\section*{Soffer's angle-dependent specularity: response to changed conditions}

\subsection*{Statement}

A conduction electron with Fermi wavelength $\lambda_F$ strikes a rough metal surface at the angle $\theta$, measured from the normal of the mean surface. The surface heights are Gaussian with zero mean and root-mean-square value $h$. The specular fraction $p$, the reflected flux in the mirror direction divided by the incident flux, is
\begin{equation}
p(\theta)=e^{-g},\qquad g=\left(\frac{4\pi h\cos\theta}{\lambda_F}\right)^2 .
\label{eq:soffer}
\end{equation}

If the conditions change from $(h,\theta,\lambda_F)$ to $(h',\theta',\lambda_F')$, the new specular fraction follows from the old one:
\begin{equation}
p'=p^{\,s^2},\qquad
s=\frac{h'}{h}\,\frac{\cos\theta'}{\cos\theta}\,\frac{\lambda_F}{\lambda_F'} .
\label{eq:response}
\end{equation}
For $0\le\theta<\pi/2$ and $h>0$, $p$ lies between 0 and 1. Hence $s>1$ lowers the specular fraction, $s<1$ raises it, and $s=1$ leaves it unchanged.

For electrons arriving from all directions of a spherical Fermi surface, the flux-weighted mean is
\begin{equation}
\bar p=\frac{1-e^{-a}}{a},\qquad a=\left(\frac{4\pi h}{\lambda_F}\right)^2 .
\label{eq:mean}
\end{equation}

\textbf{Premises.} The Fermi surface is spherical. Each surface element reflects like a level, impenetrable wall at its own height; shadowing and repeated reflection are left out. Height correlations die out over a lateral distance that is small compared with the width of the incident wave.

\subsection*{Question}

A Cu surface is modelled with the given values $\lambda_F=0.46$~nm and $h=0.1$~nm. Electrons arrive at $\theta=60^\circ$. How does $p$ respond to each of these changes, made separately?
\begin{itemize}
\item[(A)] The roughness grows to $h'=0.12$~nm.
\item[(B)] The angle of incidence grows to $\theta'=80^\circ$.
\item[(C)] The metal is replaced by a model metal with half the electron density and the same roughness.
\item[(D)] The metal is warmed by 100~K and expands uniformly, its surface profile included. The number of conduction electrons is conserved.
\end{itemize}
A last change concerns the mean over all directions:
\begin{itemize}
\item[(E)] The roughness is halved. By what factor does $\bar p$ change, and by what factor does $p$ change at normal incidence?
\end{itemize}

\subsection*{Prediction by reasoning}

(A) Greater height differences spread the phases of the reflected wave further. Here $s=h'/h>1$, so $p$ falls.

(B) The phase difference between two heights depends on the normal component of the wavevector, which shrinks towards grazing incidence. Here $s=\cos\theta'/\cos\theta<1$, so $p$ rises.

(C) A lower density means a smaller Fermi sphere and a longer wavelength. Since $\lambda_F\propto n^{-1/3}$, halving $n$ gives $s=2^{-1/3}$. The same roughness is then smaller in units of the wavelength, and $p$ rises.

(D) Uniform expansion multiplies every length by $1+\varepsilon$. The density falls by $(1+\varepsilon)^3$, so $\lambda_F$ grows by $1+\varepsilon$, exactly as $h$ does. The two factors cancel, $s=1$, and $p$ does not change.

(E) Halving $h$ raises $p$ at every angle below grazing, so $\bar p$ rises. It also replaces $a$ by $a/4$, and equation (\ref{eq:mean}) gives
\begin{equation}
\frac{\bar p\,'}{\bar p}=4\,\frac{1-e^{-a/4}}{1-e^{-a}}<4 ,
\label{eq:ratio}
\end{equation}
because $e^{-a/4}>e^{-a}$. At normal incidence the factor is $e^{-a/4}/e^{-a}=e^{3a/4}$, which has no such bound as $a$ grows.

\subsection*{Calculation}

The starting point is $g=1.87$ and $p=0.155$. Equation (\ref{eq:response}) then gives

\begin{center}
\begin{tabular}{llll}
Change & $s^2$ & $p'$ & $p'/p$\\
\hline
(A) rougher surface & 1.44 & 0.0681 & 0.440\\
(B) more grazing incidence & 0.121 & 0.798 & 5.16\\
(C) half the density & 0.630 & 0.309 & 1.99\\
(D) uniform expansion & 1 & 0.155 & 1
\end{tabular}
\end{center}

The signs agree with the predictions. In (A), a height increase of 20\% removes more than half of the specular fraction, because the squared ratio acts in an exponent.

The cancellation in (D) can be made visible by holding $h$ fixed while $\lambda_F$ grows. The compiled linear expansion coefficient of Cu is 16.5~ppm/K at 293~K (Kaye and Laby Online, NPL). Taken as constant over the warming interval, it gives $\varepsilon=0.165$\%. With $s=1/(1+\varepsilon)$, $p$ would rise by 0.616\% of its value. The simultaneous growth of $h$ removes this rise.

For (E), $a=7.46$. The mean rises from $\bar p=0.134$ to $\bar p\,'=0.453$, a factor of 3.38. At normal incidence the factor is 270. The mean responds less strongly because at oblique incidence, by equation (\ref{eq:soffer}), $p$ grows by the factor $e^{(3a/4)\cos^2\theta}$, which is smaller than the factor $e^{3a/4}$ at normal incidence.

All the curves of $p$ against $\theta$ rise to 1 towards grazing incidence, and the smoother the surface, the sooner they rise. Three of them hold $\lambda_F=0.46$~nm fixed, with $h=0.0500$, 0.1 and 0.12~nm; the fourth is for the metal with half the electron density and $h=0.1$~nm. Change (B) follows the curve for $h=0.1$~nm from one marked angle to the other, whereas (A) and (C) lead from it to another curve at $\theta=60^\circ$.

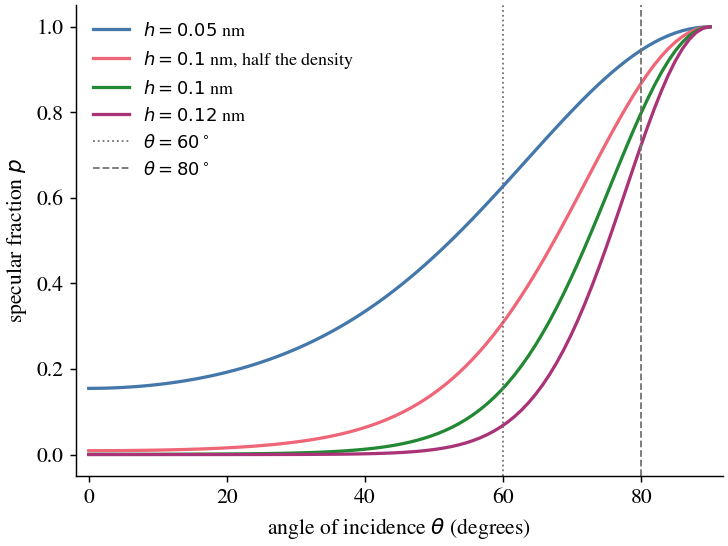

\subsection*{Proof of the specular fraction}

Let the metal fill $z<\zeta(x,y)$, where $\zeta$ is the height above the mean plane $z=0$. With $\mathbf r=(x,y)$, the incident wave is $e^{i(\mathbf k_\parallel\cdot\mathbf r+k_z z)}$, where $k_z=(2\pi/\lambda_F)\cos\theta$. A level, impenetrable wall at height $\zeta$ requires the total wave to vanish at $z=\zeta$. The reflected wave is therefore
\begin{equation}
\psi_r=-e^{i(\mathbf k_\parallel\cdot\mathbf r-k_z z)}\,e^{2ik_z\zeta} .
\end{equation}
Under the local-reflection premise, this expression holds on the mean plane with $\zeta=\zeta(\mathbf r)$. The mirror direction has the unchanged lateral wavevector $\mathbf k_\parallel$. Its amplitude is thus the area average of $-e^{2ik_z\zeta}$. For a wave much wider than the correlation distance, this average becomes the average over the height distribution:
\begin{equation}
\left\langle e^{2ik_z\zeta}\right\rangle
=\int_{-\infty}^{\infty}\frac{e^{-\zeta^2/(2h^2)}}{\sqrt{2\pi}\,h}\,e^{2ik_z\zeta}\,d\zeta
=e^{-2k_z^2h^2} .
\end{equation}
The integral follows by completing the square,
\begin{equation}
-\frac{\zeta^2}{2h^2}+2ik_z\zeta
=-\frac{(\zeta-2ik_zh^2)^2}{2h^2}-2k_z^2h^2 .
\end{equation}
Incident and specular waves have the same normal speed, so their flux ratio is the squared modulus of the amplitude:
\begin{equation}
p=e^{-4k_z^2h^2}=\exp\left[-\left(\frac{4\pi h\cos\theta}{\lambda_F}\right)^2\right].
\end{equation}
A change of conditions multiplies $g$ by $s^2$. Hence $p'=e^{-s^2g}=p^{\,s^2}$, which is equation (\ref{eq:response}).

\subsection*{Proof of the density rule and the mean}

A Fermi sphere of radius $k_F=2\pi/\lambda_F$ with two spin states per wavevector holds
\begin{equation}
n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},
\qquad
\lambda_F=\left(\frac{8\pi}{3n}\right)^{1/3} .
\end{equation}
This proves $\lambda_F\propto n^{-1/3}$.

For the mean, the electrons at the Fermi surface have equal speed and are spread evenly over solid angle. The flux reaching the surface between $\theta$ and $\theta+d\theta$ is proportional to $\cos\theta\sin\theta\,d\theta$, whose integral from 0 to $\pi/2$ is $1/2$. With $u=\cos\theta$,
\begin{equation}
\bar p=2\int_0^{\pi/2}p(\theta)\cos\theta\sin\theta\,d\theta
=2\int_0^1 u\,e^{-au^2}\,du=\frac{1-e^{-a}}{a} ,
\end{equation}
which is equation (\ref{eq:mean}).